Dear colleague,

If the pause between two bias pulses lets half of the charge on an insulating trench floor drain away, the peak potential of the floor settles at twice the rise made by one pulse. A single capacitor is enough to show this, and it also tells you how long a pulse you can afford on your glass carrier.

THE MODEL

Take the exposed glass as one uniformly charged patch. Let all field lines from its charge end on the electrode beneath the glass, and measure the floor potential V from that electrode. For glass of thickness d and relative permittivity ε, the capacitance per area is C = ε₀ε/d, and the charge per area is CV.

The bias cycle has two steps:

  Bias on, for a time t_on: a constant net positive current density J arrives, and all of its charge stays. V rises linearly by a = J t_on/C.

  Bias off, for a time t_off: a neutralising current density gV removes charge, with g constant. From C dV/dt = −gV, V decays as exp(−t/τ), with τ = C/g.

The peak of each cycle is therefore at the end of the pulse. The floor starts uncharged.

THE CASE YOU CAN DO BY HAND

Choose t_off = τ ln 2, so that each pause halves V. The successive peaks are

  a,  a/2 + a = 3a/2,  3a/4 + a = 7a/4,  …

and after n pulses

  Vₙ = 2a(1 − 2⁻ⁿ).

The next pulse confirms the pattern: Vₙ/2 + a = 2a(1 − 2⁻ⁿ⁻¹). As n grows, the peak tends to 2a. From then on each pause removes a and each pulse restores it.

Now your numbers. The carrier is 500 µm thick, the net current density is 0.01 mA/cm² and the pulses last 5 µs. I assume ε = 5 for the glass and a decay time τ = 20 µs. Then

  C = 8.85 pF/cm²
  a = 5.65 V
  t_off = τ ln 2 = 13.9 µs
  periodic peak 2a = 11.3 V
  peak charge 2J t_on = 0.100 nC/cm²

THE GENERAL STATEMENT

For any pause t_off > 0, write q = exp(−t_off/τ) for the fraction of charge that survives it. One cycle takes a peak Vₙ to

  Vₙ₊₁ = qVₙ + a.

Starting from V₁ = a, this gives a geometric sum:

  Vₙ = a(1 + q + … + qⁿ⁻¹) = a(1 − qⁿ)/(1 − q).

Since q < 1, the peaks rise towards

  V = (J t_on/C) / (1 − exp(−t_off/τ)).

Setting q = 1/2 returns 2a, the value found by hand. The same formula with other pauses, at your pulse length, gives:

  half a half-life:  V = (2 + √2)a = 19.3 V
  one half-life:  V = 2a = 11.3 V
  two half-lives:  V = 4a/3 = 7.53 V

The charge balance explains the denominator. A pause removes the charge CV(1 − q), and in the periodic state this must equal the charge J t_on that a pulse brings.

THE LONGEST PULSE

Suppose footing sets in when the floor potential exceeds a threshold V_th, for which I assume 15 V. With your pulses, the pause of half a half-life puts the periodic peak above this threshold, while the two longer pauses keep it below.

If you hold t_off fixed, V is proportional to t_on, and setting V = V_th gives

  t_max = (C V_th/J)(1 − exp(−t_off/τ)).

For the pause of one half-life this is 6.64 µs. At t_on = t_max every peak Vₙ is still below V_th, because Vₙ = V(1 − qⁿ) approaches V from below. With any longer pulse the limit V lies above V_th, so after enough cycles the peaks cross the threshold.

If your generator holds the period T = t_on + t_off fixed instead, a longer pulse also shortens the pause. The limiting pulse then solves

  J t_on/(C V_th) = 1 − exp(−(T − t_on)/τ).

The left side rises from zero with t_on, and the right side falls to zero at t_on = T, so there is one solution. Keeping the period of the example, T = 18.9 µs, it is t_on = 6.22 µs. That is shorter than t_max, so before you lengthen the pulse, check which of the two times your generator holds fixed.

Beyond your pulse length of 5 µs, the periodic peak rises faster with t_on at fixed period than at fixed pause, so it reaches V_th at a shorter pulse. The plot shows both cases, with t_off held at 13.9 µs in one and T at 18.9 µs in the other, and with J, C and τ as in the example. The curves cross at your present pulse length, where the two cycles are the same.

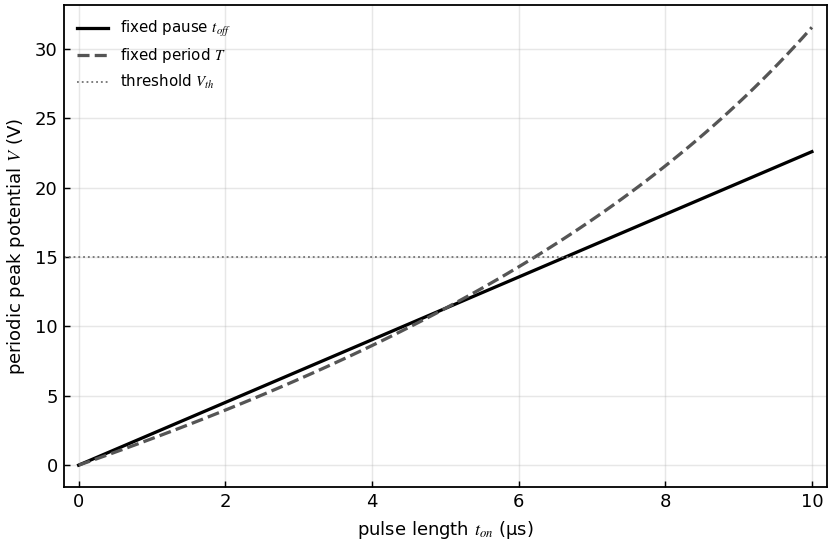

These voltages and pulse limits belong to the model with its assumed ε, τ and V_th. To apply them to your carrier, replace those three values with your own. If you measure the fraction q that survives a pause, you can put it directly into V = a/(1 − q), without finding τ first.